\section*{Frank loops in silicon between tensile nitride films}

\subsection*{The question}

I take a (001) silicon layer of thickness $h=$ 100 nm with a silicon nitride film of thickness $t=$ 20 nm on each face. At the anneal temperature of 1000 $^\circ$C both films carry an assumed equibiaxial residual stress $\sigma_{\mathrm N}=$ 1 GPa. Stress is positive in tension throughout. The edges of the stack are free, and I consider a region far enough from them for the stress in each layer to be uniform. The silicon contains an extrinsic Frank loop, a disc of extra material on a $\{111\}$ plane with its Burgers vector along the plane normal.

How does the interstitial supersaturation in equilibrium with this loop respond when I make one of these changes and keep the rest?

\begin{enumerate}
\item[(a)] The residual stress in the nitride changes sign at equal magnitude.
\item[(b)] The residual stress in the nitride doubles.
\item[(c)] The anneal runs at 800 $^\circ$C, with the same residual stress at that temperature.
\item[(d)] The silicon stress along $[1\bar10]$ is relieved, while the stress along $[110]$ keeps its value.
\item[(e)] The silicon layer has a (111) surface and the same equibiaxial stress.
\end{enumerate}

I define the supersaturation as $S=C_I/C_I^*$. Here $C_I^*$ is the interstitial concentration in equilibrium with kink sites on a flat, traction-free reference surface of the same layer, at the same temperature, doping and in-plane stress. The quantity I follow is
\begin{equation}
M=\frac{S_{\mathrm{eq}}(\sigma)}{S_{\mathrm{eq}}(0)},
\end{equation}
where numerator and denominator refer to the same temperature and to the same loop, with the same plane and the same number $N$ of atoms. $M$ is therefore the stress part of the response alone.

\subsection*{From nitride stress to loop equilibrium}

\textbf{Stress in the silicon.} The stress $\sigma$ that acts on the loop is that of the silicon. The stack is symmetric, so it does not bend, and its free edges leave no net in-plane force:
\begin{equation}
\sigma h+2\sigma_{\mathrm N}t=0,\qquad \sigma=-\frac{2\sigma_{\mathrm N}t}{h}.
\end{equation}
Tensile nitride compresses the silicon in this stack. I get $\sigma=$ −400 MPa.

\textbf{Stress on the loop plane.} For a unit normal $\mathbf n$ the normal stress is $\sigma_n=\mathbf n\cdot\boldsymbol\sigma\,\mathbf n$. The four $\{111\}$ normals are $(1,1,1)$, $(\bar1,\bar1,1)$, $(1,\bar1,1)$ and $(\bar1,1,1)$, each divided by $\sqrt3$. Adding their dyads cancels the off-diagonal terms and gives
\begin{equation}
\sum_{i=1}^{4}\mathbf n_i\mathbf n_i^{T}=\frac43\,\mathbf 1,
\qquad
\sum_{i=1}^{4}\sigma_{n,i}=\frac43\,\mathrm{tr}\,\boldsymbol\sigma .
\end{equation}
For equibiaxial stress in a (001) layer the trace is $2\sigma$, so the four normal stresses add up to $8\sigma/3$. A quarter turn about $[001]$ leaves the stress unchanged and carries the four planes into one another. Each plane therefore receives
\begin{equation}
\sigma_n=\frac{2\sigma}{3}.
\end{equation}

\textbf{Work per atom.} Let $b$ be the length of the Burgers vector and $\Omega$ the atomic volume. A loop of area $A$ holds $N=bA/\Omega$ atoms. Its faces are displaced apart by $b$ along $\mathbf n$, so shear traction on the plane does no work. The normal traction does the work
\begin{equation}
W=\sigma_n bA=N\Omega\sigma_n .
\end{equation}
In linear elasticity the energy of the loop in the stressed layer is its self-energy $E(N)$ minus $W$. I take the core and fault energies in $E(N)$ to be independent of stress.

\textbf{Equilibrium.} The free energy of an atom in the loop is measured from the kink sites of the reference surface. The uniform strain energy per atomic volume is the same at the kink and in the loop, and it cancels. The surface is traction-free, so no work term arises there. The stress also shifts the formation energy of a dissolved interstitial, but this shift multiplies $C_I$ and $C_I^*$ by the same factor and drops out of $S$. For a dilute solution the chemical potential of interstitials, from the same zero, is then $kT\ln S$. Moving one interstitial from solution into the loop changes the free energy by
\begin{equation}
\Delta G=\frac{dE}{dN}-\Omega\sigma_n-kT\ln S .
\end{equation}
Setting $\Delta G=0$ with and without stress and subtracting removes $dE/dN$:
\begin{equation}
M=\exp\!\left(-\frac{\Omega\sigma_n}{kT}\right)
=\exp\!\left(-\frac{2\sigma\Omega}{3kT}\right)
\quad\text{for the (001) layer.}
\end{equation}
The loop gains atoms when $S>S_{\mathrm{eq}}$ and loses them when $S<S_{\mathrm{eq}}$, because $\Delta G$ is negative in the first case and positive in the second.

In terms of the nitride stress the result reads
\begin{equation}
M=\exp\!\left(\frac{4\sigma_{\mathrm N}t\,\Omega}{3hkT}\right).
\end{equation}
The starting stack has $\sigma_{\mathrm N}>0$ and hence $M>1$. Its compressed silicon resists the extra plane, and the loop needs a higher supersaturation to keep its atoms. I call this starting value $M_0$.

\subsection*{Predictions by reasoning}

\textbf{(a) Nitride stress reversed.} The silicon goes from compression to tension of equal size. Tension helps to open the loop plane, so the equilibrium supersaturation falls below its stress-free value. The exponent changes sign and keeps its magnitude, which gives $M=1/M_0$.

\textbf{(b) Nitride stress doubled.} The force balance is linear, so the compression of the silicon doubles as well. The exponent doubles, and the prediction is $M=M_0^2$, a rise.

\textbf{(c) Lower temperature.} The work per atom, $\Omega\sigma_n$, stays the same, but it is weighed against a smaller $kT$. The exponent grows in magnitude by the ratio of the absolute temperatures $T_0$ (start) and $T_1$ (changed). With $M_0>1$ this means a rise to $M=M_0^{T_0/T_1}$. If the silicon were in tension, the same cooling would lower $M$, since it moves $M$ away from 1 on whichever side it lies.

\textbf{(d) One stress component relieved.} The trace drops from $2\sigma$ to $\sigma$, and the four normal stresses now add up to $4\sigma/3$. The direction $[110]$ lies in the planes $(1\bar11)$ and $(\bar111)$, so a stress along it puts no traction on them. The other two planes are exchanged by a half turn about $[001]$ and share the sum equally, with $2\sigma/3$ each. Loops on $(111)$ and $(\bar1\bar11)$ thus keep $M=M_0$, as if nothing had been relieved. Loops on $(1\bar11)$ and $(\bar111)$ return to $M=1$. The change halves the average normal stress by removing it from one pair of planes.

\textbf{(e) Layer with a (111) surface.} The trace is again $2\sigma$ and the sum is again $8\sigma/3$. The plane parallel to the surface carries no normal stress, so its loops have $M=1$. The three inclined planes are equivalent under the threefold rotation about the surface normal and take $8\sigma/9$ each. This is $4/3$ of the value in the (001) layer, and the prediction for them is $M=M_0^{4/3}$, a rise.

\subsection*{Predictions by calculation}

I need one more parameter, an assumed atomic volume $\Omega=$ 0.02 nm$^3$. The values of $M$ below belong to this model layer. In the starting stack the stress raises the free energy of an atom in the loop by
\begin{equation}
-\frac{2\sigma\Omega}{3}=33.3\ \mathrm{meV},
\end{equation}
while $kT_0=$ 110 meV. The quotient is the exponent 0.303, and the starting value is $M_0=$ 1.35.

For change (c) the ratio of absolute temperatures is $T_0/T_1=$ 1.19. For (d) and (e) I put the full stress tensor between the plane normals and insert the resulting $\sigma_n$ in the exponential.

\begin{center}
\begin{tabular}{llll}
Case & Loop planes & $M$ & $M/M_0$ \\
\hline
Start & all four & 1.35 & 1 \\
(a) nitride stress reversed & all four & 0.738 & 0.545 \\
(b) nitride stress doubled & all four & 1.83 & 1.35 \\
(c) lower temperature & all four & 1.43 & 1.06 \\
(d) one component relieved & $(111)$, $(\bar1\bar11)$ & 1.35 & 1 \\
(d) one component relieved & $(1\bar11)$, $(\bar111)$ & 1 & 0.738 \\
(e) (111) surface & three inclined & 1.50 & 1.11 \\
(e) (111) surface & parallel to surface & 1 & 0.738 \\
\end{tabular}
\end{center}

The signs agree with the reasoning. Among the changes that raise $M$, doubling the nitride stress has the largest effect, the inclined planes of the (111) layer come next, and the lower temperature comes last. The order is that of the factors on the exponent: 2, then $4/3$, then $T_0/T_1$.

Loops in the (001) layer at 1000 $^\circ$C are compared with loops in the same layer at 800 $^\circ$C and with those on the inclined planes of the (111) layer at 1000 $^\circ$C, through $M$ as a function of the nitride stress for $h=$ 100 nm, $t=$ 20 nm and $\Omega=$ 0.02 nm$^3$. The three curves meet at $M=1$ where the nitride stress vanishes, and their order reverses there. On either side the lower temperature moves $M$ further from 1, and the inclined planes of the (111) layer move it further still.

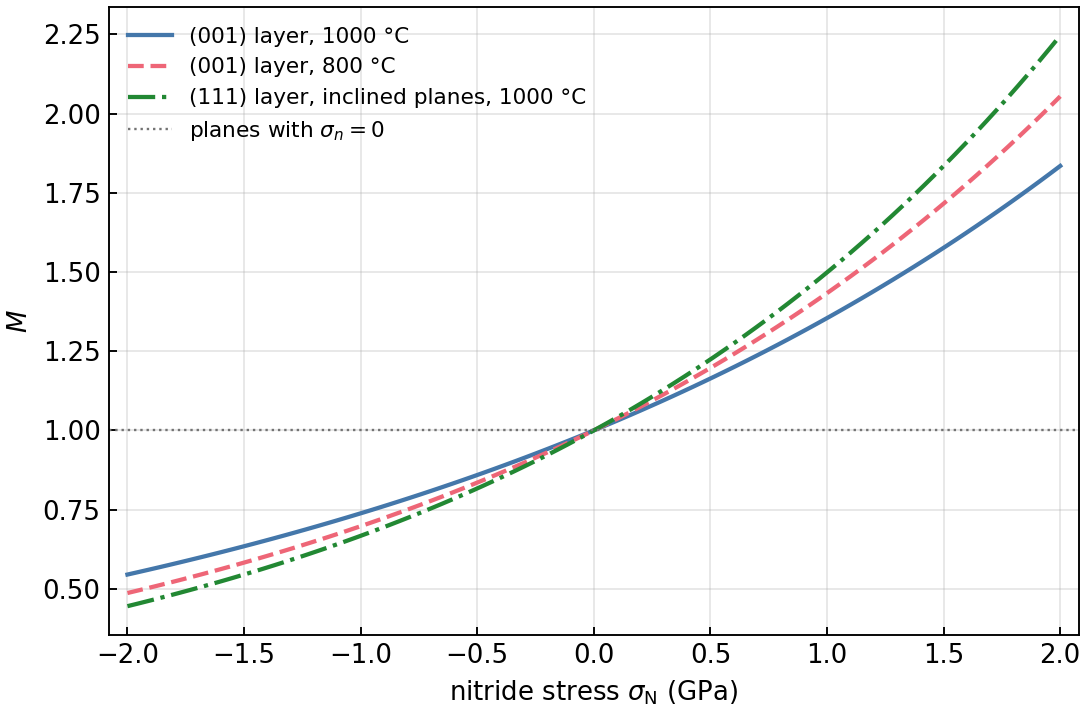

\subsection*{What the shift does to a loop}

Suppose the surrounding supersaturation is held at $S_{\mathrm{eq}}(0)$, the value that balances the loop without stress. Inserting it in $\Delta G$ leaves
\begin{equation}
\Delta G=-\Omega\sigma_n=kT\ln M .
\end{equation}
The sign of $\ln M$ now decides the direction of exchange. In the starting stack and after changes (b) and (c), $M>1$ and the loop loses interstitials on any of the four planes. After change (a), $M<1$ and the loop gains them. After (d) and (e) the answer depends on the plane: loops with $\sigma_n=0$ remain balanced, and the others lose atoms.

The stress thus acts on the loop through one number, the normal stress on its own plane. To predict a further change I first find what it does to $\sigma_n$ in the silicon, then divide $\Omega\sigma_n$ by $kT$, and read the sign from there. The premises are linear elasticity, a uniform stress over the loop, a dilute interstitial solution, and core and fault energies that do not depend on stress.